How steeply does the magnetization turn where a magnetic film meets its anchoring interface? In this continuum model the magnetization varies only with depth. The interface favours the film normal, the bulk favours the plane, and exchange resists twisting over a length $\lambda$. Panel (b) gives the angle at each face; the gradient between them has to be worked out.

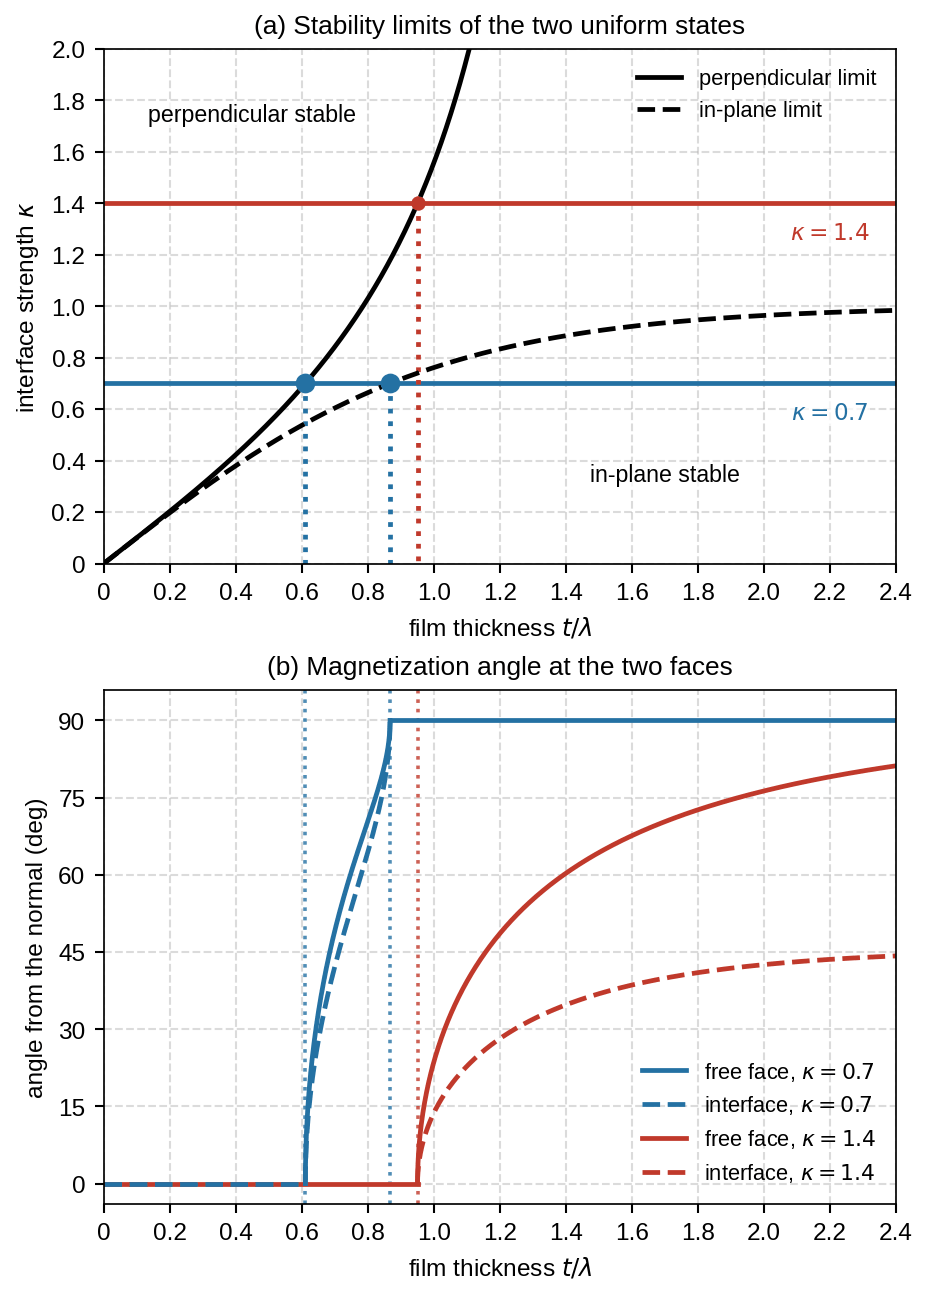

Take the red curves at $t/\lambda=2.0$. Their vertical separation is $34^\circ\pm2^\circ$, so the mean twist rate is $17^\circ\pm1^\circ$ per $\lambda$.

At the interface, exchange must balance the anchoring torque, which fixes the local rate:

$$\lambda\,\frac{d\theta}{dz}=\frac{\kappa}{2}\sin2\theta .$$

Here $z$ is depth from the interface, $\theta$ the angle from the normal and $\kappa$ the scaled interface strength. Read $\theta$ from the dashed red curve. It lies so near the maximum of $\sin2\theta$ that a $2^\circ$ reading error hardly matters: the rate is 0.70 rad, or $40^\circ$, per $\lambda$.

The interface gradient is therefore $40/17\approx2.4\pm0.2$ times the mean. At the free face the gradient is zero, so a linear fall would give exactly 2. The excess shows where the bulk torque, also proportional to $\sin2\theta$, acts hardest: near the interface, weakening towards the free face.